**Bow of a free Mn-doped GaN crystal: a two-layer model**

A dopant that stretches the lattice can bend a free crystal when its density varies through the thickness. A plate with two uniformly doped layers shows this in closed form, and adding up such plates gives the law for any smooth profile.

**Premises and signs**

The plate has thickness h. The height z runs from the start face, z = 0, to the final growth face, z = h. Dopant density N causes the same stress-free strain sN in every in-plane direction, measured from the undoped lattice. The biaxial modulus M is uniform, no external force or moment acts, and dopants are the sole source of strain. The plate is thin, its deflection is small compared with h, and the region considered lies away from the rim.

The total in-plane strain is then linear in z:

ε(z) = ε₀ + κ(z − h/2)

Here ε₀ is the mid-plane strain and κ the curvature. Positive κ means that the growth face is the longer one, so it is convex. The stress, positive in tension, is

σ(z) = M[ε(z) − sN(z)]

**The smallest model: two layers**

Let the density be Nₐ for z < t and Nₐ + ΔN for z > t. There are two unknowns, ε₀ and κ, and two conditions.

1. Zero net force, ∫σ dz = 0 from 0 to h, gives ε₀ = sNₐ + sΔN(h − t)/h.

2. Zero net moment, ∫σ(z − h/2) dz = 0, gives κh³/12 = sΔN ∫(z − h/2) dz, where the last integral runs from t to h and equals t(h − t)/2.

Hence

κ = 6sΔN t(h − t)/h³

The modulus cancels. The stress does not vanish: the elastic strain ε − sN drops by sΔN at the interface for positive sΔN.

**From two layers to any profile**

A differentiable profile is a constant plus a sum of small steps, with a step N′(t) dt at each height t. The balance equations are linear, so the curvatures add:

κ = (6s/h³) ∫ N′(t) t(h − t) dt, from 0 to h

Integration by parts removes the derivative. The boundary terms vanish because t(h − t) is zero at both faces, which leaves the general statement:

κ = (12s/h³) ∫ N(z)(z − h/2) dz, from 0 to h

Inserting the two-layer profile directly returns the two-layer result.

For a linear profile with slope dN/dz = g, the integral is gh³/12 and κ = sg. The total strain then equals sN(z) at every height, so the elastic stress is zero. Conversely, zero stress requires sN(z) = ε(z), which is linear in z. For nonzero s, a stress-free plate therefore needs a linear profile, with a uniform one as the case g = 0.

**Exponential start-up transient**

Suppose the Mn density rises towards its steady value N∞ as

N(z) = N∞ − ΔN exp(−z/ℓ)

The constant N∞ does not contribute to κ. With q = exp(−h/ℓ), the integral gives

κ = (6sΔNℓ/h²)[1 + q − (2ℓ/h)(1 − q)]

Take a model crystal with h = 500 µm, ℓ = 50 µm, N∞ = 10¹⁹ cm⁻³ and N(0) = 2 × 10¹⁸ cm⁻³. The strain coefficient is assumed to be s = 10⁻²⁴ cm³, positive for lattice expansion. Then:

- Density difference: ΔN = 8.00 × 10¹⁸ cm⁻³
- Curvature: κ = 0.00768 m⁻¹, growth face convex
- Radius of curvature: 1/κ = 130 m
- Centre-to-edge bow for a wafer radius a = 2.5 cm: κa²/2 = 2.40 µm

The bow is less than one hundredth of the thickness, consistent with the small-deflection premise.

**Comparing the step with the transient**

Replace the transient by a two-layer plate with the same ΔN and t = ℓ. Its curvature is 0.00864 m⁻¹, which is 1.12 times that of the exponential profile.

The general statement explains the difference. Curvature is 12s/h³ times the missing dopant per area times the distance of its centroid from the mid-plane. The missing amount is ΔNℓ for the step and ΔNℓ(1 − q) for the exponential, with q = 4.54 × 10⁻⁵. The centroid lies at ℓ/2 = 25 µm for the step, but at ℓ − hq/(1 − q) = 50.0 µm for the exponential. The exponential tail brings the centroid closer to the mid-plane and so reduces the bow.

**Removing the start-up region**

Remove a depth d from the start face, leaving no damage strain. The remaining profile is still exponential, so the same formula applies with h replaced by h − d, also inside q, and ΔN replaced by ΔN exp(−d/ℓ). For d = 100 µm, the curvature falls to 0.00152 m⁻¹, or 0.198 of its former value. Thinning alone would raise the curvature for a fixed ΔN and ℓ in this example; the loss of the strongest part of the transient outweighs it.

The plot below shows both curvatures against the removed depth d, for an initial thickness h = 500 µm, with ℓ = 50 µm, s = 10⁻²⁴ cm³ and an original density difference ΔN = 8.00 × 10¹⁸ cm⁻³. The curves start from the same value at d = 0 and then separate: thinning alone makes the plate bend more and more, while removing the start-up region steadily flattens it.

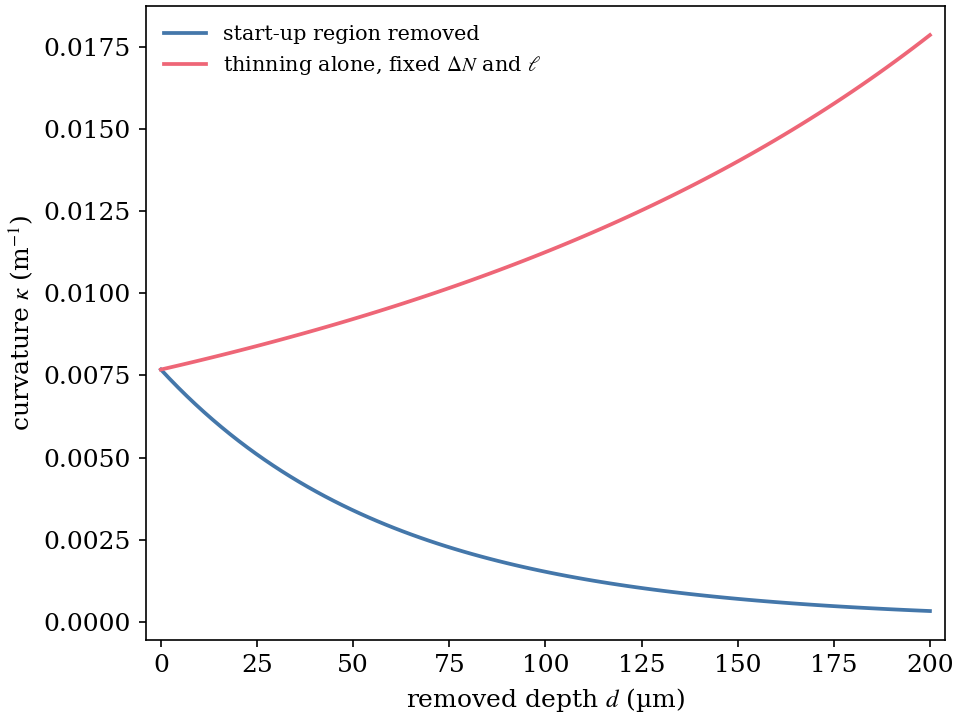

